Hydrogen escape and the speed limit of curved-film lift-off

Model and conventions

A release layer of thickness h lies between a flat wafer and a film. An etchant dissolves this layer from one edge, and the reaction makes hydrogen at the etch front. A carrier bends the freed film away from the wafer, so that a liquid-filled gap opens behind the front. The hydrogen leaves along this gap to the bath.

The front is a straight line, and all amounts and flows are counted per unit length of that line. Concentrations are numbers of molecules per volume. The coordinate X is fixed in the wafer, with the mouth of the gap at X = 0. The front lies at X = −L(t), where L is the undercut length, and advances with speed v = dL/dt. The distance behind the front is x = X + L, so x = 0 at the front and x = L at the mouth. Flows are positive toward the mouth.

The premises are these.

(A) The film and the wafer are not attacked and pass no gas. All the gas is made at the front.

(B) The freed face of the film has a constant radius of curvature Rc and leaves the front parallel to the wafer. The gap is slender, with h ≪ Rc and L ≪ Rc, and the gas concentration c is taken as uniform across its height.

(C) The liquid is incompressible, and the dissolving solid adds no volume to it.

(D) Dissolved gas moves with the liquid and diffuses by Fick's law with a constant diffusivity D. The bath holds the concentration at the mouth at a value cb ≥ 0.

(E) Etching without bubbles means that c nowhere exceeds the solubility cs, a constant larger than cb. Supersaturation is excluded.

Problem 1. The shape of the gap

Find the gap height w(x), and the distance ℓ behind the front at which the gap has doubled.

Solution. The freed face is a circular arc with its lowest point at x = 0, a height h above the wafer. Hence

w = h + Rc − √(Rc² − x²) = h + x²/(2Rc) + x⁴/(8Rc³) + …

The quartic term is x²/(4Rc²) times the quadratic one, and we drop it under premise (B). This leaves

w(x) = h + x²/(2Rc) = h (1 + x²/ℓ²), with ℓ = √(2 Rc h).   (1)

The gap has doubled at x = ℓ. Its slope is x/Rc, so the condition L ≪ Rc keeps the slope small up to the mouth. Since ℓ/Rc = √(2h/Rc), a thin release layer leaves room for undercuts with ℓ ≪ L ≪ Rc. We call this range the long gap.

Problem 2. The gas source

The release layer holds N formula units per volume, and each one yields q gas molecules when it dissolves. Find the rate J at which gas enters the gap. Then find q for an AlAs layer, assuming as the model's chemistry that it reacts with HF and water to give AlF₃, H₃AsO₃ and H₂.

Solution. In a time dt the front sweeps a cross-section h v dt of the layer. This contains N h v dt formula units per unit length of front, so

J = q N h v.   (2)

For the assumed products write

AlAs + a HF + b H₂O → AlF₃ + H₃AsO₃ + q H₂.

The fluorine balance gives a = 3 and the oxygen balance gives b = 3. The hydrogen balance, a + 2b = 3 + 2q, then gives q = 3. The chemistry enters the gas source through q, which we keep general until the last problem.

Problem 3. Transport in a gap that is opening

As the front advances, the gap at a fixed point of the wafer widens and draws in liquid. This inflow runs against the escaping gas. Find the equation for c in the frame of the front, with the inflow included.

Solution. Let Q be the volume flow of liquid through a cross-section fixed in the wafer. Conservation of liquid volume and of gas gives, with time derivatives at fixed X,

∂w/∂t + ∂Q/∂X = 0,

∂(w c)/∂t + ∂/∂X (Q c − D w ∂c/∂X) = 0.

Change to x = X + L(t). Then ∂/∂X becomes ∂/∂x, and the time derivative at fixed X becomes the time derivative at fixed x plus v ∂/∂x. By (1) the height w does not change at fixed x, so the first balance becomes

∂(v w + Q)/∂x = 0.

By premise (C) the liquid at the front follows the front and fills the space that the solid has left. Its mean velocity there is −v, so Q = −v h at x = 0. The sum v w + Q therefore vanishes at the front, and hence along the whole gap.

The gas balance in the new frame reads

w ∂c/∂t + ∂/∂x [(v w + Q) c − D w ∂c/∂x] = 0.

The term that carries gas with the liquid has the factor v w + Q and drops out:

w ∂c/∂t = ∂/∂x (D w ∂c/∂x).   (3)

The inflow and the motion of the frame cancel, because no net liquid crosses a section that moves with the front.

In a steady state the left side of (3) vanishes. The diffusive flow is then the same through each section and equals the source at the front:

−D w dc/dx = J.   (4)

For a gap of finite, growing length we use (4) at each instant. This is the quasi-steady premise, which leaves out the storage of gas in the gap.

Problem 4. The diffusion resistance

Find c(x) and the concentration c₀ at the front. Show that the drop c₀ − cb needed to drive a given flow stays finite as the gap grows long, and find where the drop occurs.

Solution. Divide (4) by D w and integrate from x to the mouth. With w from (1), the substitution y = x/ℓ turns ∫dx/w into (ℓ/h) ∫dy/(1 + y²), so

c(x) − cb = [J ℓ/(D h)] [arctan(L/ℓ) − arctan(x/ℓ)].   (5)

The concentration falls monotonically toward the mouth and is highest at the front, where

c₀ − cb = J G/D, with G = (ℓ/h) arctan(L/ℓ).   (6)

The pure number G is the integral of dx/w over the gap, and G/D is the diffusion resistance. For L ≪ ℓ it reduces to L/h, the value for a flat gap, which grows in proportion to the undercut. For L/ℓ → ∞ the arctangent tends to π/2, and G tends to

G∞ = π ℓ/(2h) = π √(Rc/(2h)).   (7)

The resistance stays finite because 1/w falls as 1/x² far from the front.

In this limit the fraction of the drop that lies between the front and x is (2/π) arctan(x/ℓ). Half of the drop lies within ℓ of the front, and nine tenths within ℓ tan(9π/20) = 6.31 ℓ. The resistance thus belongs to a throat a few ℓ long that travels with the front.

Problem 5. The speed limit

Find the highest steady speed of the front in a long gap without bubbles. How does it depend on Rc and h?

Solution. Put the source (2) and the resistance (7) into (6):

c₀ − cb = q N h v G∞/D = π q N ℓ v/(2D).

Since c is highest at the front, premise (E) holds throughout the gap if and only if c₀ ≤ cs. Therefore

v ≤ 2D (cs − cb)/(π q N ℓ).

The right side is largest for a gas-free bath, cb = 0. With 2/ℓ = √(2/(Rc h)) we obtain the hydrogen-escape speed limit

v ≤ vmax = D cs √(2/(Rc h))/(π q N).   (8)

It holds under premises (A) to (E) for the steady state of the long gap, ℓ ≪ L ≪ Rc.

No rate constant of the surface reaction appears in (8). Whatever sets the speed, a steady front in a gas-free bath has c₀/cs = v/vmax, so a speed above vmax requires a concentration above the solubility. Gas already in the bath lowers the limit by the factor 1 − cb/cs.

Dividing Rc by 4 halves the resistance and doubles vmax. Dividing h by 4 doubles the resistance, but it also divides the gas made per unit advance by 4, so it too doubles vmax.

Problem 6. The time to reach a given undercut

Find the shortest time in which a quasi-steady front can travel from the edge to an undercut L without bubbles, for cb = 0. Compare it with the time for a film that stays flat.

Solution. Write u = L/ℓ. Equations (2) and (6) with c₀ ≤ cs give

v ≤ D cs/(q N ℓ arctan u) = vmax π/(2 arctan u).   (9)

At finite u this bound lies above vmax, because the resistance has not yet reached G∞. It falls to vmax as u grows.

The time is shortest when the front runs at the bound (9) throughout. Then dt = dL/v = [q N ℓ²/(D cs)] arctan u du, and integration by parts gives

tmin = [q N ℓ²/(D cs)] [u arctan u − ½ ln(1 + u²)].   (10)

For u → 0 the second bracket approaches u²/2, and ℓ cancels. This is the flat film, Rc → ∞, with

tflat = q N L²/(2 D cs).

For large u the second bracket divided by u tends to π/2, so tmin approaches L/vmax. Curving the film thus changes a time quadratic in L into one that is linear in L. In the long gap the ratio tflat/tmin approaches L/(π ℓ).

Problem 7. The gas stored in the gap

The quasi-steady premise leaves out storage. Express it as a condition on the parameters by comparing the gas held in the gap with the gas made so far, for c₀ = cs and cb = 0.

Solution. With y = x/ℓ, the profile (5) becomes

c = cs (arctan u − arctan y)/arctan u.

The amount held is M = ∫w c dx, taken over the gap. It equals cs h ℓ/arctan u times the integral of (1 + y²)(arctan u − arctan y) from y = 0 to u. Integrate by parts with y + y³/3 as the antiderivative of the first factor. The boundary terms vanish, and the remaining integrand is

(y + y³/3)/(1 + y²) = y/3 + (2/3) y/(1 + y²).

Its integral is u²/6 + (1/3) ln(1 + u²). The amount made so far is q N h L, so the ratio of held to made is

f = [cs/(q N)] [u²/6 + (1/3) ln(1 + u²)]/(u arctan u).   (11)

We take f ≪ 1 as the condition for the quasi-steady premise.

Problem 8. The tightest allowed bend

The film and its carrier bend as one sheet, unstrained when flat, whose cross-sections stay plane and normal to it. The neutral surface, which keeps its length, lies a distance z from the freed face. The film may take a tensile strain of at most εm. Find the highest speed limit that the choice of radius can give.

Solution. The sheet curls away from the wafer, so the freed face is its convex side. That face has radius Rc, and the neutral surface has radius Rc − z. Arc lengths are proportional to the radii, so the strain of the freed face is

ε = Rc/(Rc − z) − 1 = z/(Rc − z).

The condition ε ≤ εm requires Rc ≥ Rmin = z (1 + εm)/εm. Since vmax rises as Rc falls, its highest allowed value is reached at Rmin:

vbest = D cs √(2εm/((1 + εm) z h))/(π q N).   (12)

At a fixed allowed strain, vbest is proportional to 1/√z. A carrier that puts the neutral surface closer to the freed face therefore permits a faster front.

Problem 9. A GaAs solar-cell film on a strongly curved carrier

A GaAs solar-cell film is patterned into strips of width L = 250 µm. Each strip is released from one edge by etching a layer of thickness h = 5 nm in a gas-free bath. The carrier holds the freed face at Rc = 2.5 mm.

Treat this as a model system obeying premises (A) to (E), with q = 3 from the reaction assumed in Problem 2. The following round values are also assumed, so the results are those of the model:

density of formula units, N = 2 × 10²² cm⁻³
hydrogen diffusivity, D = 5 × 10⁻⁵ cm²/s
hydrogen solubility, cs = 5 × 10¹⁷ cm⁻³
distance to the neutral surface, z = 10 µm
allowed strain, εm = 0.005

(a) Find the speed limit and check the conditions on the geometry, storage and strain.
(b) Find the shortest release time, and compare it with gentler bends and with a flat film.
(c) Can a steady front run at 30 nm/s without bubbles at any allowed radius?

Solution. (a) Equation (1) gives ℓ = 5 µm, and (7) gives G∞ = 1570. The limit (8) is

vmax = 5.31 nm/s, or 19.1 µm per hour.

At the end of the release u = 50 and the slope at the mouth is L/Rc = 0.10, so the strip reaches the long-gap range. The finite-length bound (9) then lies 1.3 % above vmax. The stored fraction (11) is f = 4.5 × 10⁻⁵, which meets the quasi-steady condition. The strain of the freed face is ε = 0.00402, below the allowed value.

(b) Equation (10) gives tmin = 12.3 hours. The long-gap estimate L/vmax is 13.1 hours, which is longer because it leaves out the faster start. The same formulas give, for three radii:

Rc = 2.5 mm: vmax = 5.31 nm/s, tmin = 12.3 hours
Rc = 10 mm: vmax = 2.65 nm/s, tmin = 23.4 hours
Rc = 40 mm: vmax = 1.33 nm/s, tmin = 43.0 hours

A flat film needs at least tflat = 208 hours. The strongly curved carrier shortens the minimum time by a factor of 17.0.

Equation (10) is plotted on logarithmic axes against the undercut, up to L = 250 µm, for the three radii and the flat film, with h = 5 nm and the same assumed values. Each curved film follows the quadratic flat-film time while L ≪ ℓ and then turns toward a time linear in L, and the tighter the bend, the earlier it turns. For Rc = 2.5 mm the long-gap estimate L/vmax is also drawn: it crosses the flat-film line at L = πℓ = 15.7 µm, and tmin approaches it from below.

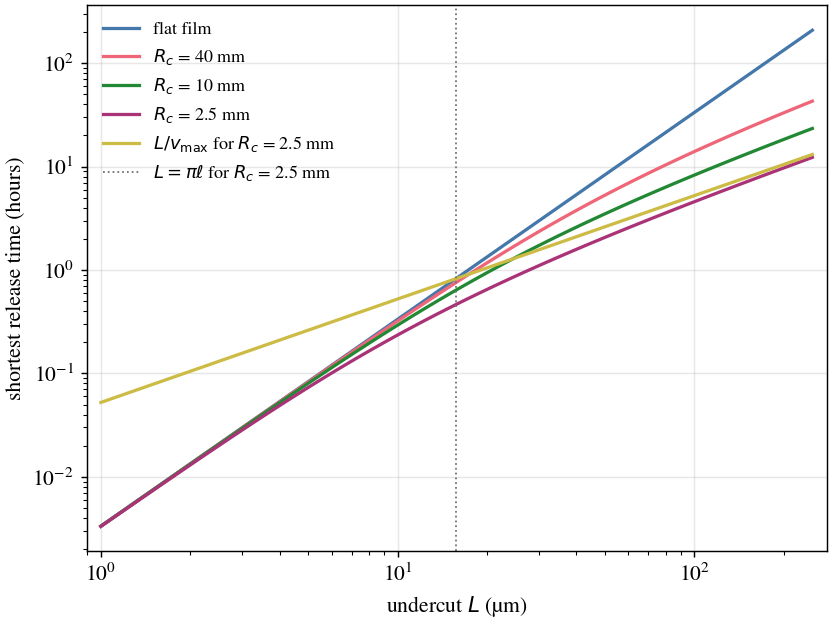

(c) At Rc = 2.5 mm, a steady speed of 30 nm/s would require c₀ = 5.65 cs, which violates premise (E). The tightest allowed bend is Rmin = 2.01 mm, for which (12) gives vbest = 5.92 nm/s. This is below the requested speed, so no allowed radius makes it possible. Within the model, the steady bubble-free front under this solar-cell film advances at most 21.3 µm per hour.